# Layer thickness from two dielectric constants: graphite along $c$

**Lecturer:** Suppose a calculation in the random phase approximation (RPA) for graphite, with a static field parallel to $c$ and no intraband screening, returns two numbers. They are made for this exercise: $\varepsilon_{00}$ = 3.62 ± 0.08 without local fields and $\varepsilon_M$ = 2.54 ± 0.04 with them. Take them as converged in the basis, and the errors as independent standard deviations $\sigma_0$ and $\sigma_M$. Model each layer as a uniform dielectric slab, with vacuum between the slabs, and find its thickness and dielectric constant.

**Student:** Why should one crystal in one field direction have two dielectric constants?

**Lecturer:** Because screening is described by a matrix in the reciprocal lattice vectors $G$. Use SI units, a nonzero $q$ in the first Brillouin zone, and $v_G=e^2/(\varepsilon_{\rm vac}|q+G|^2)$. The irreducible polarisation $P$ gives the induced electron density from the total potential energy, so $(1-vP)^{-1}$ turns the external potential into the total one. With a real diagonal matrix $w$ obeying $w_G^2=v_G$, define

$$\varepsilon=1-wPw=w^{-1}(1-vP)\,w .$$

This transformation changes neither the head (the $00$ element) nor the head of the inverse. For an external potential with just a $G=0$ component, the ratio of that potential to the $G=0$ part of the total one is $\varepsilon_M=1/[\varepsilon^{-1}]_{00}$.

**Student:** Then the two inversions cancel and leave $\varepsilon_{00}$.

**Lecturer:** The components with $G\neq0$, the local fields, intervene. Call the block with $G,G'\neq0$ the body $B$, and the column $\varepsilon_{G0}$ the wing $b$. Solve $\sum_{G'}\varepsilon_{GG'}y_{G'}=\delta_{G0}$, so that $y_0=[\varepsilon^{-1}]_{00}$. The body rows give the remaining components as $-B^{-1}b\,y_0$, and the head row then gives

$$\varepsilon_M=\varepsilon_{00}-\sum_{G,G'\neq0}\varepsilon_{0G}\,[B^{-1}]_{GG'}\,\varepsilon_{G'0}. \tag{1}$$

This holds at any $q$ and frequency for which $\varepsilon$ and $B$ are invertible.

Equivalently, let $\bar v$ be $v$ with $\bar v_0=0$, and solve $\bar\chi=P+P\bar v\bar\chi$. With $S=-wPw$, $X=-w\bar\chi w$ and the projector $Q$ onto $G\neq0$, this reads $X=S-SQX$. In column $0$, the body rows give $X_{G0}=[B^{-1}b]_G$, and the head row gives $X_{00}$ as $S_{00}$ minus the sum in (1). Hence

$$\varepsilon_M=1-v_0\bar\chi_{00}.$$

**Student:** A minus sign in (1) proves nothing about the sign of the sum. Couldn't the data have come in the opposite order?

**Lecturer:** Not in static RPA. For spin orbitals $i,j$ in a volume $\Omega$, with energies $E_i$ and occupations $n_i$ that do not increase with energy,

$$P_{GG'}=\frac1\Omega\sum_{ij}\frac{n_i-n_j}{E_i-E_j}\,\rho_{ij}(G)\,\rho_{ij}(G')^*,\qquad \rho_{ij}(G)=\langle i|e^{-i(q+G)\cdot r}|j\rangle ,$$

with the quotient read as a derivative at equal energies. No weight is positive, so $P$ is Hermitian and negative semidefinite, with or without its intraband terms. Therefore $y^\dagger\varepsilon y\ge y^\dagger y$ for every $y$, and $B$ is positive definite. Take $y=(1,u)$ and complete the square:

$$y^\dagger\varepsilon y=\varepsilon_M+(u+B^{-1}b)^\dagger B\,(u+B^{-1}b). \tag{2}$$

So $\varepsilon_M$ is the minimum over $u$. The trial $u=0$ gives $\varepsilon_{00}$, while $y^\dagger y\ge1$. Thus

$$1\le\varepsilon_M\le\varepsilon_{00}, \tag{3}$$

with equality on the right if and only if $b=0$.

**Student:** I still see an infinite matrix and two data.

**Lecturer:** Now assume a medium that is uniform in the planes and responds locally along $z\parallel c$, with a periodic dielectric profile $\kappa(z)\ge1$. For $q$ along $z$, the head then couples to no $G$ with an in-plane component. A total potential energy $U(z)$ produces the dipole density $\varepsilon_{\rm vac}(\kappa-1)U'/e$, and so the electron density $(\varepsilon_{\rm vac}/e^2)[(\kappa-1)U']'$. In Fourier components,

$$P_{GG'}=-\frac{\varepsilon_{\rm vac}}{e^2}\,(q+G)\,(\kappa-1)_{G-G'}\,(q+G').$$

Choose $w_G=e/[\sqrt{\varepsilon_{\rm vac}}\,(q+G)]$, sign included. Then $\varepsilon_{GG'}=\kappa_{G-G'}$, which is multiplication by $\kappa(z)$. Its inverse is multiplication by $1/\kappa(z)$. With brackets for the average over a period,

$$\varepsilon_{00}=\langle\kappa\rangle,\qquad \frac1{\varepsilon_M}=\Big\langle\frac1\kappa\Big\rangle .$$

Slabs of thickness $t$ and dielectric constant $\kappa_s$ at spacing $d$ fill a fraction $f=t/d$. Writing $a=\varepsilon_{00}-1$ and $m=\varepsilon_M-1$, we get

$$a=f(\kappa_s-1),\qquad \frac{m}{1+m}=\frac{f(\kappa_s-1)}{\kappa_s}. \tag{4}$$

**Student:** Dividing one by the other and substituting back,

$$\kappa_s=\frac{a(1+m)}{m},\qquad \frac1f=1+\frac1m-\frac1a . \tag{5}$$

But what stops the slabs from overlapping?

**Lecturer:** The bound does. For positive $a$ and $m$, the condition $1/f\ge1$ is the same as $m\le a$. Any static RPA pair with $\varepsilon_M>1$ therefore has one admissible solution.

AB graphite has two layers per cell. The compiled lattice constant $c$ = 6.7076 Å (Lebedeva 2016), treated as free of error, gives $d=c/2$ = 3.354 Å. Equation (5) yields $f$ = 0.789, so $t$ = 2.65 Å and $\kappa_s$ = 4.32. These are parameters of the slab model for our made-up data.

**Student:** With reciprocals being subtracted, I don't trust those digits.

**Lecturer:** Differentiate (5). To first order in the errors,

$$\delta f=f^2\left(\frac{\delta m}{m^2}-\frac{\delta a}{a^2}\right),\qquad \frac{\delta\kappa_s}{\kappa_s}=\frac{\delta a}{a}-\frac{\delta m}{m(1+m)} . \tag{6}$$

With $\delta t=d\,\delta f$, raising each datum by its standard deviation gives these shifts:

| Datum raised | $\delta t$ (Å) | $\delta\kappa_s$ |
|---|---|---|
| $\varepsilon_{00}$ | −0.024 | 0.13 |
| $\varepsilon_M$ | 0.035 | −0.044 |

Here $\varepsilon_M$ contributes more to the error of the thickness, and $\varepsilon_{00}$ more to that of $\kappa_s$. Independent errors add in quadrature, so

$t$ = 2.65 ± 0.04 Å and $\kappa_s$ = 4.32 ± 0.14.

The two results are correlated. Multiplying the expressions in (6) and averaging gives

$$\operatorname{cov}(t,\kappa_s)=-d\,\kappa_sf^2\left[\frac{\sigma_0^2}{a^3}+\frac{\sigma_M^2}{m^3(1+m)}\right],$$

a correlation coefficient of −0.80. An error in either datum that thickens the slab also lowers its dielectric constant.

**Student:** I would rather drop $\varepsilon_{00}$ and compute $\varepsilon_M$ at a second spacing.

**Lecturer:** If the slabs stay unchanged, (4) gives $d\,(1-1/\varepsilon_M)=t\,(1-1/\kappa_s)$ at every spacing. You would find the same combination, 2.03 Å, twice, and could not separate $t$ from $\kappa_s$.

**Student:** And if the calculation had kept too few $G$? Your error bars ignore that.

**Lecturer:** That error has a definite sign. Truncation restricts $u$ in (2), so it cannot lower the minimum, and it leaves $\varepsilon_{00}$ alone. By (6), $f$ increases with $m$, so the inferred thickness cannot come out too small.

Take our fitted slab, centred at $z=0$. Its Fourier coefficients at $G=2\pi\ell/d$, $\ell\neq0$, are $\kappa_\ell=(\kappa_s-1)\sin(\pi\ell f)/(\pi\ell)$. Keeping $\ell=0,\pm1$ reduces (1) to

$$\varepsilon_M^{(1)}=\varepsilon_{00}-\frac{2\kappa_1^2}{\varepsilon_{00}+\kappa_2},$$

which is 3.35. Fed into (5), it gives $t$ = 3.21 Å, too large by 13 standard deviations. Keeping $|\ell|\le10$ gives 2.61 and $t$ = 2.71 Å.

**Student:** Two parameters fitted to two numbers still don't show that the layers are slabs.

**Lecturer:** They don't. The profile $\kappa(z)=\varepsilon_{00}+k\cos(2\pi z/d)$ has $\langle1/\kappa\rangle=(\varepsilon_{00}^2-k^2)^{-1/2}$. It reproduces both data with $k$ = 2.58, stays above 1 and peaks at 6.20. So $t$ depends on the assumed shape.

The inferred $\kappa_s$, however, bounds every local profile with $\kappa(z)\ge1$ that fits the data. If $\kappa_{\max}$ is the largest value of such a profile, then

$$\frac{m}{1+m}=\Big\langle\frac{\kappa-1}{\kappa}\Big\rangle\ge\frac{a}{\kappa_{\max}} .$$

By (5) this says $\kappa_{\max}\ge\kappa_s$: whatever its shape, the profile must reach at least 4.32 ± 0.14 somewhere in the cell.

The bound $\kappa_{\max}\ge\kappa_s$ can be seen in our two fitted profiles, plotted over two periods of $d$ = 3.354 Å. Both have $\langle\kappa\rangle=\varepsilon_{00}$ = 3.62 and $1/\langle1/\kappa\rangle=\varepsilon_M$ = 2.54, so the data cannot tell them apart. The slabs, of thickness 2.65 Å, just meet the bound with their flat tops at $\kappa_s$ = 4.32, while the cosine exceeds it and peaks at 6.20.

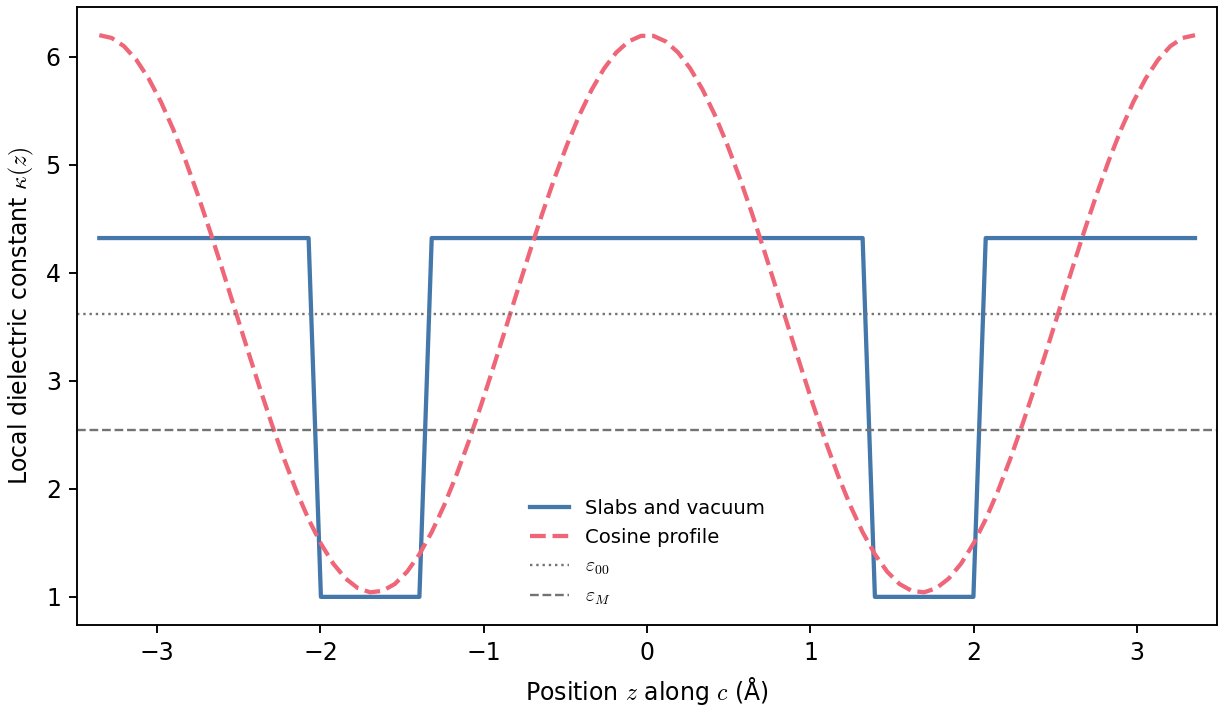

